## Propagation of volume and pad-size errors into bump height

### Premises and conventions

A solder bump sits on a flat circular pad of radius $a$. Its height $h$ is measured from the pad plane to the apex, and $V$ is its volume. The derivation uses four premises.

1. The solder covers the whole pad and its edge lies on the pad rim.
2. The free surface of the bump is part of a sphere, so the bump is a spherical cap with base radius $a$.
3. The volume and the pad radius vary from bump to bump about their means $\bar V$ and $\bar a$, with standard deviations $\sigma_V$ and $\sigma_a$. The errors are bounded and small.
4. The errors of $V$ and $a$ are independent.

The variance of a quantity $x$ is written $\operatorname{var}(x)=\sigma_x^2$. In the final formulas $a$ stands for $\bar a$, $V$ for $\bar V$, and $h$ for the height of the cap that has exactly these two values.

### Volume of the cap

Let $R$ be the radius of the sphere. A horizontal plane at depth $s$ below the apex lies at distance $|R-s|$ from the centre of the sphere. By Pythagoras it cuts the sphere in a circle whose radius $r$ obeys

$$r^2(s)=R^2-(R-s)^2=2Rs-s^2 .$$

At the pad, $s=h$ and $r=a$. Hence $a^2=2Rh-h^2$, which gives

$$R=\frac{a^2+h^2}{2h}.$$

The volume is the sum of the slices $\pi r^2\,ds$ from the apex to the pad:

$$V=\pi\int_0^h(2Rs-s^2)\,ds=\pi\left(Rh^2-\frac{h^3}{3}\right).$$

Inserting $R$ gives

$$V=\frac{\pi h(a^2+h^2)}{2}-\frac{\pi h^3}{3}=\frac{\pi h}{6}\,(3a^2+h^2). \tag{1}$$

The slicing did not assume $h<a$, so equation (1) also holds for caps taller than a hemisphere.

### Height as a function of volume and pad radius

At fixed $a$, the derivative of (1) with respect to $h$ is

$$\frac{\partial V}{\partial h}=\frac{\pi}{6}(3a^2+3h^2)=\frac{\pi}{2}(a^2+h^2)>0 . \tag{2}$$

The volume therefore rises strictly from zero without bound as $h$ grows from zero. Each pair $V>0$, $a>0$ thus belongs to one height $h(V,a)$. Because the derivative (2) is nonzero, the implicit function theorem makes this function smooth.

The height can also be written in closed form. Put $h=2a\sinh\theta$ into (1) and multiply by $6/(\pi a^3)$:

$$\frac{6V}{\pi a^3}=6\sinh\theta+8\sinh^3\theta=2\sinh 3\theta .$$

The last step is the identity $\sinh3\theta=3\sinh\theta+4\sinh^3\theta$. Solving for $\theta$ gives

$$h(V,a)=2a\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3V}{\pi a^3}\right)\right]. \tag{3}$$

### Sensitivities

At fixed $h$, equation (1) gives

$$\frac{\partial V}{\partial a}=\pi a h .$$

The total differential of (1) is therefore

$$dV=\frac{\pi}{2}(a^2+h^2)\,dh+\pi a h\,da .$$

Solving for $dh$ yields

$$dh=\frac{2}{\pi(a^2+h^2)}\,dV-\frac{2ah}{a^2+h^2}\,da . \tag{4}$$

The two coefficients are the partial derivatives of $h(V,a)$:

$$h_V=\frac{2}{\pi(a^2+h^2)},\qquad h_a=-\frac{2ah}{a^2+h^2}. \tag{5}$$

Extra volume raises the bump. A larger pad at the same volume lowers it.

### From sensitivities to variance

To make "small errors" precise, write

$$V=\bar V+\varepsilon X,\qquad a=\bar a+\varepsilon Y,$$

where $X$ and $Y$ are bounded random variables with zero mean and distributions that do not depend on $\varepsilon$. For sufficiently small $\varepsilon$, all values of $V$ and $a$ stay in a closed region where both are positive and $h(V,a)$ has bounded second derivatives. Taylor's theorem then gives

$$h(V,a)-h(\bar V,\bar a)=\varepsilon L+\varepsilon^2Q,\qquad L=h_VX+h_aY,$$

with $Q$ bounded independently of $\varepsilon$. Subtracting the constant $h(\bar V,\bar a)$ does not change a variance, so

$$\operatorname{var}(h)=\varepsilon^2\operatorname{var}(L)+2\varepsilon^3\operatorname{cov}(L,Q)+\varepsilon^4\operatorname{var}(Q).$$

The covariance and variance that contain $Q$ are bounded. The leading term as $\varepsilon\to0$ is therefore $\varepsilon^2\operatorname{var}(L)$. Expanding it, with $\varepsilon X$ and $\varepsilon Y$ the errors of $V$ and $a$, gives

$$\operatorname{var}(h)\simeq h_V^2\operatorname{var}(V)+h_a^2\operatorname{var}(a)+2h_Vh_a\operatorname{cov}(V,a). \tag{6}$$

The sign $\simeq$ denotes equality to leading order in $\varepsilon$. By premise 4 the covariance vanishes. Inserting (5) gives

$$\operatorname{var}(h)\simeq\frac{4}{\pi^2(a^2+h^2)^2}\operatorname{var}(V)+\frac{4a^2h^2}{(a^2+h^2)^2}\operatorname{var}(a),$$

and taking out the common factor gives the result:

$$\boxed{\operatorname{var}(h)\simeq\frac{4}{(a^2+h^2)^2}\left[\frac{\operatorname{var}(V)}{\pi^2}+a^2h^2\operatorname{var}(a)\right]} \tag{7}$$

Both terms in the bracket have the dimension of length to the sixth power. The prefactor has the dimension of length to the power $-4$, so the right side is a squared length, as required.

### Relative errors and limiting shapes

Let $u=h/a$. Dividing (4) by $h$ and using (1) for $V$ gives

$$\frac{dh}{h}=p\,\frac{dV}{V}-q\,\frac{da}{a},\qquad p=\frac{3+u^2}{3(1+u^2)},\qquad q=\frac{2}{1+u^2}. \tag{8}$$

With independent errors, the relative form of (7) is

$$\left(\frac{\sigma_h}{h}\right)^2\simeq p^2\left(\frac{\sigma_V}{V}\right)^2+q^2\left(\frac{\sigma_a}{a}\right)^2 . \tag{9}$$

The coefficients satisfy $3p-q=1$. This is the scaling condition: if every length grows by a small fraction $\delta$, the volume grows by $3\delta$ and the height by $\delta$ to first order.

Two limits follow from (8).

- **Flat cap, $u\to0$:** $p\to1$ and $q\to2$. Equation (1) then reduces to $V\simeq\pi a^2h/2$, so $h$ is proportional to $V/a^2$.
- **Tall cap, $u\to\infty$:** $p\to1/3$ and $q\to0$. Equation (1) then reduces to $V\simeq\pi h^3/6$, the volume of a sphere of diameter $h$.

The pad term in (9) exceeds the volume term when $q\sigma_a/a>p\sigma_V/V$, that is, when

$$\frac{\sigma_a}{a}>\frac{3+u^2}{6}\,\frac{\sigma_V}{V}.$$

The required pad error, measured against the volume error, grows with $u$.

The plot below shows the coefficients $p$ and $q$ from (8) as functions of the cap shape $u=h/a$. Both fall as the cap becomes taller, but $q$ falls faster, and the curves cross at $u=$ 1.73. For equal relative errors of volume and pad radius, the pad term is therefore the larger one to the left of the crossing and the volume term to the right.

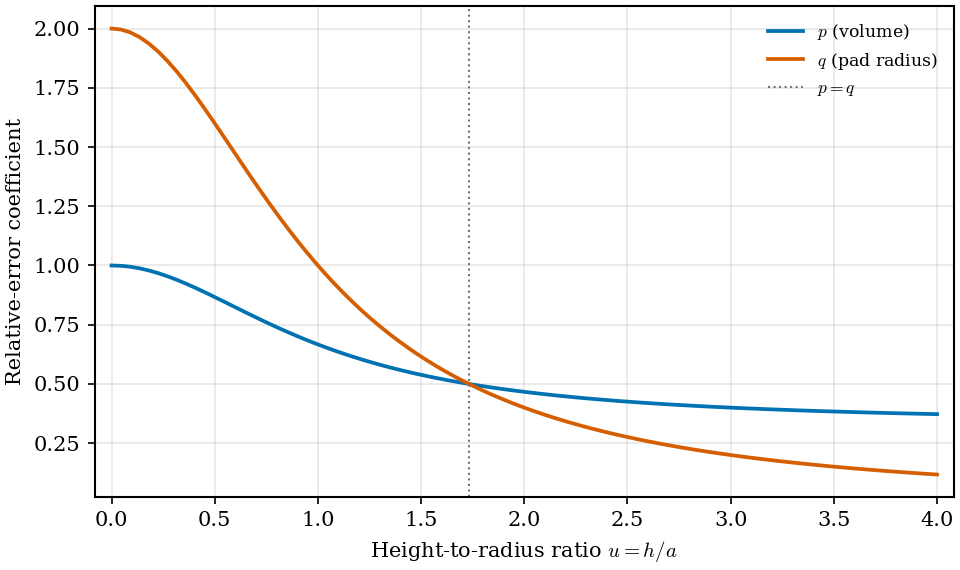

### When one opening sets both quantities

Independence affects the sign of the pad-size effect. Replace premise 4 by a model in which one circular opening of radius $a$ defines both the pad and a plated cylinder of thickness $t$, with independent errors in $a$ and $t$. Then

$$V=\pi a^2t,\qquad \frac{dV}{V}=2\frac{da}{a}+\frac{dt}{t}.$$

Substitution into (8) gives

$$\frac{dh}{h}=p\,\frac{dt}{t}+(2p-q)\frac{da}{a},\qquad 2p-q=\frac{2u^2}{3(1+u^2)} . \tag{10}$$

The coefficient of $da/a$ is now positive: a larger opening admits enough extra solder to raise the bump. The corresponding variance is

$$\left(\frac{\sigma_h}{h}\right)^2\simeq p^2\left(\frac{\sigma_t}{t}\right)^2+\left[\frac{2u^2}{3(1+u^2)}\right]^2\left(\frac{\sigma_a}{a}\right)^2 .$$

Equation (7) therefore belongs to separately varying volume and pad radius. If they are correlated, the covariance term in (6) must be kept.

### Numerical illustration: plated SnAg bumps

Consider electroplated SnAg bumps, reflowed into spherical caps on pads of diameter 80 µm. The mean pad radius is 40 µm. The volume scatter of 5 percent is taken as a relative standard deviation. The model further uses an assumed mean volume of 2 × 10⁵ µm³ and an assumed standard deviation of the pad radius of 1 µm. Volume and pad radius vary independently, as in premise 4.

**Nominal height.** Equation (3) gives $h=$ 51.4 µm. This exceeds the pad radius, so the cap is taller than a hemisphere.

**Volume contribution.** The standard deviation of the volume is 10000 µm³. Multiplication by $h_V$ from (5) gives a height contribution of 1.50 µm.

**Pad contribution.** Multiplication of $\sigma_a$ by $|h_a|$ gives 0.970 µm.

**Total.** The contributions add in quadrature according to (7):

$$\sigma_h\simeq\sqrt{(h_V\sigma_V)^2+(h_a\sigma_a)^2}.$$

The result is $\sigma_h=$ 1.79 µm, or 3.48 percent of the nominal height. The volume error supplies 70.6 percent of the height variance and is the larger contribution in this model.

**Check without linearization.** Let $V$ take the values $\bar V\pm\sigma_V$ with equal probability, and let $a$ independently take the values $\bar a\pm\sigma_a$ with equal probability. These distributions have the stated means and standard deviations. Equation (3) gives four equally probable heights, whose standard deviation is 1.788 µm. The linear result to the same number of figures is 1.788 µm. For this error distribution the two differ by less than 1 percent.